**Question.** A silicon modulator has a lateral pn junction with capacitance $C=$ 0.2 pF/mm in series with resistance $R=$ 10 Ω mm. It loads a travelling-wave electrode driven at 20 GHz. How does the microwave attenuation respond, in sign and size, if I change one quantity at a time?

1. The frequency doubles to 40 GHz.
2. The series resistance halves to 5 Ω mm.
3. The junction capacitance halves to 0.1 pF/mm.
4. The series resistance rises tenfold to 100 Ω mm, and then doubles again to 200 Ω mm.

## Model and conventions

I take a uniform, linear line with series inductance $L$ per length and no metal loss. Two shunt branches lie in parallel: the electrode's own capacitance $C_0$ per length, and the junction branch of $C$ in series with $R$. For the electrode I use the assumed values $L=$ 0.75 nH/mm and $C_0=$ 0.1 pF/mm, so the attenuations below belong to this model line.

Time dependence is $e^{i\omega t}$ and the forward wave is $e^{-\gamma z}$. The attenuation $\alpha=\mathrm{Re}\,\gamma$ refers to the voltage amplitude, in Np per length; 1 Np is 8.686 dB. I abbreviate

$$x=\omega RC,\qquad r=\frac{C}{C_0}.$$

At the starting point $x=$ 0.251 and $r=$ 2.

## The result I reason from

The shunt admittance per length is

$$Y=i\omega C_0+\frac{i\omega C}{1+ix}=G+i\omega C_e,$$

$$G=\frac{1}{R}\,\frac{x^2}{1+x^2},\qquad C_e=C_0+\frac{C}{1+x^2}.$$

With $t=G/(\omega C_e)$, the propagation constant obeys

$$\gamma^2=i\omega L\,Y=-\omega^2LC_e(1-it).$$

Taking the root with positive real part gives

$$\alpha_{\text{full}}=\omega\sqrt{LC_e}\,\sqrt{\frac{\sqrt{1+t^2}-1}{2}}.$$

To first order in $t$ this becomes $\alpha=GZ/2$ with $Z=\sqrt{L/C_e}$, or

$$\alpha=\frac{Z}{2}\,\frac{\omega^2C^2R}{1+\omega^2R^2C^2}.$$

The impedance $Z$ depends on frequency, because $C_e$ does. Inserting it, I get the form I want:

$$\alpha=\frac{1}{2R}\sqrt{\frac{L}{C_0}}\;\frac{x^2}{\sqrt{(1+x^2)(1+r+x^2)}}.$$

Two limits follow.

- For $x\to0$, $\alpha\to\tfrac12\,\omega^2C^2R\sqrt{L/(C_0+C)}$. This is the $f^2$ law, with the fully loaded impedance of 50 Ω.
- For $x\to\infty$ at fixed $R$, $\alpha\to\sqrt{L/C_0}/(2R)$. The impedance here is the unloaded one, 86.6 Ω, because $R$ then blocks the junction capacitance. The plateau is 37.6 dB/mm.

The plateau needs $C_0>0$. With $C_0=0$, the same $\gamma^2$ tends to $i\omega L/R$, and $\alpha_{\text{full}}$ grows as $\sqrt{\omega L/(2R)}$.

**Can I trust first order in $t$ here?** Dividing the two expressions gives

$$\frac{\alpha_{\text{full}}}{\alpha}=\sqrt{\frac{2}{1+\sqrt{1+t^2}}},\qquad t=\frac{rx}{1+r+x^2}.$$

At fixed $r$, $t$ peaks at $x=\sqrt{1+r}$ with the value $r/(2\sqrt{1+r})$, which increases with $r$. For the starting $r$, or any smaller one, the low-loss formula therefore exceeds the full root by at most 3.8 percent.

## Prediction by reasoning

I start from the $x\to0$ law and ask which way finite $x$ pushes each answer.

**Frequency doubled.** The attenuation goes up. The $f^2$ law says a factor of 4. Both brackets under the root grow with $x$, so the factor must be below 4.

**Resistance halved.** The attenuation goes down. The $x\to0$ law is linear in $R$ and says one half. The brackets shrink as $x$ falls, so the remaining fraction must be above one half.

**Capacitance halved.** The attenuation goes down. The factor $C^2$ alone would leave one quarter, but the lighter load raises the line impedance. The $x\to0$ law therefore leaves

$$\frac14\sqrt{\frac{C_0+C}{C_0+C/2}},$$

which is 0.306. Since $x$ halves too, each bracket shrinks by a larger factor than it would at $x=0$. The remaining fraction must lie above this estimate.

**Resistance raised tenfold.** Here the linear guess of a factor of 10 fails, because $x$ rises to 2.51. At fixed $\omega$ and $C$ I write

$$\alpha=\frac{\omega C}{2}\sqrt{\frac{L}{C_0}}\;\frac{1}{\sqrt{x^2+(2+r)+(1+r)/x^2}}.$$

The sum under the root is smallest at $x^2=\sqrt{1+r}$. The attenuation thus has a maximum as a function of $R$:

$$R_{\text{pk}}=\frac{(1+r)^{1/4}}{\omega C},\qquad \alpha_{\text{pk}}=\frac{\omega C}{2}\sqrt{\frac{L}{C_0}}\;\frac{1}{1+\sqrt{1+r}}.$$

For this line $R_{\text{pk}}=$ 52.4 Ω mm. In the low-loss formula, no change of $R$ at the starting frequency can multiply the attenuation by more than 2.63. The tenfold step crosses the maximum, so the next doubling must lower the attenuation: the sign of the response has reversed.

How does the attenuation change as the series resistance passes through $R_{\text{pk}}$? The plot shows $\alpha$ and $\alpha_{\text{full}}$ against $R$ at 20 GHz, with $C=$ 0.2 pF/mm, $C_0=$ 0.1 pF/mm and $L=$ 0.75 nH/mm held fixed. Both curves rise, turn over near $R_{\text{pk}}$ and fall again, with the low-loss formula slightly above the full root around the maximum.

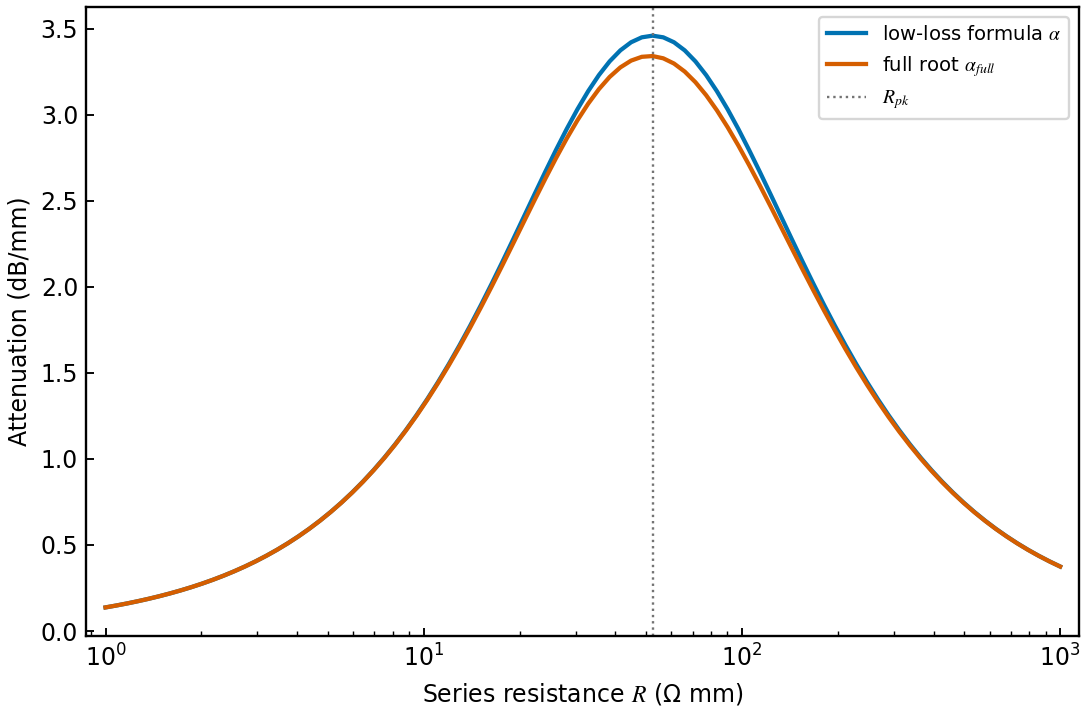

## Prediction by calculation

I now insert the values. The last column repeats each ratio with $\alpha_{\text{full}}$ in numerator and denominator.

| Case | $x$ | $\alpha$ (dB/mm) | Ratio to start | Ratio, full root |
|---|---:|---:|---:|---:|
| Start | 0.251 | 1.32 | 1 | 1 |
| $f$ = 40 GHz | 0.503 | 4.71 | 3.58 | 3.55 |
| $R$ = 5 Ω mm | 0.126 | 0.679 | 0.516 | 0.517 |
| $C$ = 0.1 pF/mm | 0.126 | 0.415 | 0.315 | 0.316 |
| $R$ = 100 Ω mm | 2.51 | 2.88 | 2.19 | 2.12 |
| $R$ = 200 Ω mm | 5.03 | 1.74 | 1.32 | 1.31 |

All the signs and bounds from the reasoning hold. Halving $C$ lowers the attenuation more than halving $R$ does, even after the impedance has taken back part of the gain.

The last row needs a second look before I read it as an improvement. The series branch is a voltage divider, so the junction receives the fraction

$$\left|\frac{V_j}{V}\right|=\frac{1}{\sqrt{1+x^2}}$$

of the local line voltage. This is 0.970 at the start, 0.370 after the tenfold rise and 0.195 after the further doubling. Beyond $R_{\text{pk}}$, a larger resistance reduces the attenuation while it also takes drive voltage away from the junction.

**Answer.** Doubling the frequency multiplies the attenuation by 3.58. Halving the resistance multiplies it by 0.516, and halving the capacitance by 0.315. A tenfold resistance multiplies it by 2.19; doubling that resistance again then multiplies the new value by 0.606.